Van Ginneken buffer insertion: why it is optimal and what it costs

Claim. A binary routing tree has n ≥ 1 legal buffer positions and one non-inverting buffer type is available. I carry lists of non-dominated (load, required time) pairs from the sinks to the driver. This finds the maximum Elmore slack over all 2^n buffer assignments. No list holds more than n + 1 pairs. With N tree nodes the time is O(N(n + 1)), which is O(n²) when N grows at most in proportion to n.

1. Premises and conventions

The driver sits at the root, which has one child. The leaves are the sinks. Every other node has one or two children. A legal position is a node with one child, and a buffer placed there drives the wire below it. A position directly above or below a branch node is joined to it by a wire of zero length.

A wire is uniform, with total resistance r ≥ 0 and total capacitance c ≥ 0. Sink s has input capacitance C_s and required time a_s, the latest permitted arrival. The buffer has input capacitance C_b, output resistance R_b and intrinsic delay T_b, all fixed and non-negative. The driver has output resistance R_d and no intrinsic delay, and it switches at time zero. Wire widths and routes are fixed.

A buffer hides everything below it from the capacitance seen above it. Between buffers I use the Elmore delay: each resistance on the path is multiplied by all the capacitance downstream of it, up to and including the next buffer inputs, and the products are added. The delay of a path is the sum over its stages, plus T_b for each buffer passed.

The slack is S = min over sinks of (a_s − delay from driver to s). The task is to maximise S. Arithmetic operations and comparisons count as unit time.

2. Delay of one wire

Let a load C hang at the lower end of a wire. I cut the wire into M equal sections, each a resistance r/M followed by a capacitance c/M, and number them from the bottom. The resistance of section k sees C + kc/M, so the delay is

Σ_{k=1..M} (r/M)(C + kc/M) = r[C + c(M + 1)/(2M)].

For M → ∞ this becomes

d = r(C + c/2).

An unused legal position must not change this delay. Let it split the wire so that a fraction θ lies below it. The two parts give

θr(C + θc/2) + (1 − θ)r[C + θc + (1 − θ)c/2] = r(C + c/2),

because θ²/2 + θ(1 − θ) + (1 − θ)²/2 = 1/2. Cutting a wire at legal positions therefore leaves the unbuffered delay unchanged.

3. Two numbers describe a subtree

Fix a buffer assignment in the subtree below some point x of the tree. Let C be the capacitance seen looking down from x, and let

q = min over sinks s below x of (a_s − delay from x to s).

So q is the latest arrival at x that still satisfies every sink below. Moving upward, the pair (C, q) changes by four rules.

Sink: the pair is (C_s, a_s).

Wire: (C, q) → (C + c, q − r(C + c/2)).

Buffer: (C, q) → (C_b, q − T_b − R_b C).

Merge at a branch node: (C₁, q₁), (C₂, q₂) → (C₁ + C₂, min(q₁, q₂)).

The wire and buffer rules hold because the added delay is the same for every sink below, so it can be taken out of the minimum. The merge rule holds because the capacitances are in parallel and the sinks of both branches must be satisfied.

At the driver, S = q − R_d C. No rule asks for anything about the subtree except C and q. Two assignments with the same pair are therefore interchangeable for everything above.

4. Dominance survives every rule

I say that (C′, q′) covers (C, q) if C′ ≤ C and q′ ≥ q. A pair is dominated if a different pair in the list covers it. Suppose (C′, q′) covers (C, q).

Wire: C′ + c ≤ C + c, and q′ − r(C′ + c/2) ≥ q − r(C + c/2), since r ≥ 0.

Buffer: both loads become C_b, and q′ − T_b − R_b C′ ≥ q − T_b − R_b C, since R_b ≥ 0.

Merge with any fixed pair (C₂, q₂): C′ + C₂ ≤ C + C₂, and min(q′, q₂) ≥ min(q, q₂).

Driver: q′ − R_d C′ ≥ q − R_d C, since R_d ≥ 0.

Covering is thus preserved at each step, and at the driver it becomes an ordering of slacks. Covering is also transitive.

5. The procedure

At each sink I start a list with its single pair. Along a wire I apply the wire rule to each pair and delete dominated pairs. At a legal position I keep the incoming list and add one pair,

(C_b, max over the list of (q − T_b − R_b C)),

then delete dominated pairs again. At a branch node I merge the two lists and keep the non-dominated results. Of several equal pairs I keep one. At the driver I choose the pair with the largest q − R_d C.

Each pair stores a pointer to the pair or pairs from which it was made, and a mark if a buffer was added. Following the pointers down from the chosen pair recovers the assignment.

6. Optimality

I prove by induction from the sinks upward: every pair in a list belongs to a real assignment, and every assignment of the subtree has its pair covered by some pair in the list.

At a sink there is one assignment and its pair is in the list.

Along a wire, take any assignment below. Its pair is covered by a listed pair before the wire, and section 4 carries the covering across. If the covering pair is then deleted, a surviving pair covers it, because the list is finite and covering is transitive.

At a legal position, an assignment without a buffer there is covered by the incoming list. An assignment with a buffer there comes from some pair p below, and p is covered by a listed pair u. By section 4 the buffered u covers the buffered p. All buffered pairs have the same load C_b, so the one with the largest q covers all of them. That is the pair I added.

At a branch node, the assignments in the two branches are independent. Let p₁ and p₂ be their pairs, covered by u₁ and u₂. Replacing p₁ by u₁ and then p₂ by u₂ shows that the merge of u₁ and u₂ covers the merge of p₁ and p₂.

This completes the induction. At the driver, every one of the 2^n assignments is covered by a listed pair whose slack is at least as large. Each listed pair is achievable, so the largest listed slack is the maximum slack.

7. At most n + 1 pairs

Let n_x be the number of legal positions at or below x. I show that the list at x has at most n_x + 1 pairs.

A sink has n_x = 0 and one pair. A wire creates no pairs. A legal position raises n_x by one and adds at most one pair. The branch node remains.

Sort a non-dominated list by increasing C. Then q is strictly increasing too, since otherwise some pair would be dominated. Let the two lists at a branch node have k₁ and k₂ pairs. A merged pair has q = min(q₁, q₂), so its q is a value t from one of the lists, and t cannot exceed the smaller of the two list maxima. If the maxima differ, the larger one is unattainable. If they agree, they are one value counted twice. Either way there are at most k₁ + k₂ − 1 possible values of t. A non-dominated list holds at most one pair for each t, so

k ≤ k₁ + k₂ − 1 ≤ (n₁ + 1) + (n₂ + 1) − 1 = n₁ + n₂ + 1.

Since n_x = n₁ + n₂ at the branch node, the bound holds there. As n_x ≤ n, no list exceeds n + 1 pairs.

8. Time

Every list is kept sorted by C.

Wire: all loads rise by the same c, so their order stays. For two pairs with load difference ΔC > 0 and required-time difference Δq > 0, the latter becomes Δq − rΔC, which can be zero or negative. One scan in order of increasing C, keeping a pair when its q exceeds every q kept so far, removes the dominated pairs.

Legal position: one scan finds the best buffered pair, and a second inserts it and prunes.

Branch node: I run through the attainable values t in increasing order. For each t I take from each list the pair of smallest load with q ≥ t. One of these has q = t, so the merged pair has required time t, and no other merged pair with that required time has a smaller load. As t rises, both positions in the lists move forward and never back. The work is proportional to k₁ + k₂. At the next t the pair that had q = t must be replaced by one of larger load, so the merged loads are strictly increasing and the result is already sorted and non-dominated.

Each node and the wire above it thus cost O(n + 1), and recovering the assignment visits each node at most once. The total is O(N(n + 1)).

If the tree has m sinks, it has m − 1 branch nodes. With the root, the n positions and no further one-child nodes, N = m + (m − 1) + n + 1 = 2m + n. If m ≤ n, then N ≤ 3n and the time is O(n²). For a single sink with n positions in series, the list bounds at the sink and the positions add up to

Σ_{j=0..n} (j + 1) = (n + 1)(n + 2)/2,

which shows the quadratic form of the bound directly.

9. Illustration: one early sink and one late sink

I take a model net with two sinks. From the driver a trunk of 0.4 mm leads to a branch node. Branch A runs 0.2 mm to sink A, required at 200 ps. Branch B runs through two wires of 0.5 mm each to sink B, required at 1000 ps. There are three legal positions: p1 directly above the branch node, p2 at the top of branch B, and p3 between the two wires of branch B.

The assumed parameters are: wire resistance 1000 Ω/mm and capacitance 200 fF/mm; sink capacitance 10 fF; buffer R_b = 1000 Ω, C_b = 5 fF, T_b = 10 ps; driver R_d = 1200 Ω. Pairs below are in (fF, ps).

Branch B, arriving at p3: (110, 970.0). The buffer adds (5, 850.0).

After the upper wire: (105, 822.5) and (210, 890.0).

At p2 these two offer buffered required times of 707.5 ps and 670.0 ps. I add the better one, (5, 707.5). All three pairs are non-dominated, so the bound n_x + 1 is reached here with n_x = 2.

Branch A arrives with (50.0, 194.0). Its required time is below all those of branch B, so every merged pair has q = 194.0 ps and the smallest load dominates. The three candidates collapse to one, (55.0, 194.0). The spare time of the late sink has been exchanged for a smaller load on the early one.

At p1 the buffer adds (5, 129.0), and both pairs survive. After the trunk they are

with p1 buffered: (85.0, 111.0), slack 9.0 ps;
with p1 empty: (135.0, 156.0), slack -6.0 ps.

The first pair wins although its required time is the earlier one. Had I kept just the pair with the largest q, I would have ended with a negative slack and missed an assignment that meets both required times.

With p1 buffered the slack falls more slowly as the driver resistance rises than with p1 empty; both slacks are plotted against R_d, with p2 and p3 buffered and all other parameters as above. The lines cross at R_d = 900 Ω: a stronger driver favours the pair with the larger q, a weaker one the pair with the smaller load. At the 1200 Ω of this net, only the buffered line is still above zero.

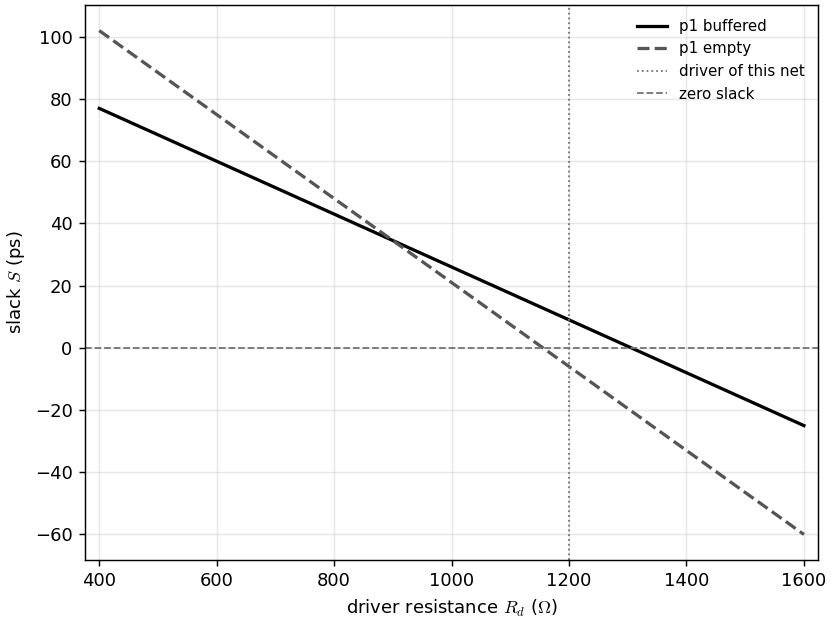

The pointers give buffers at p1, p2 and p3. Evaluating the two sink delays directly for all eight assignments gives the same maximum, 9.0 ps. The net without buffers has slack -334.0 ps. In the chosen assignment sink A sets the slack, while sink B keeps 522.5 ps. Removing the buffer at p3 leaves the net slack unchanged, so the maximum is shared by two assignments, and the procedure returns one of them.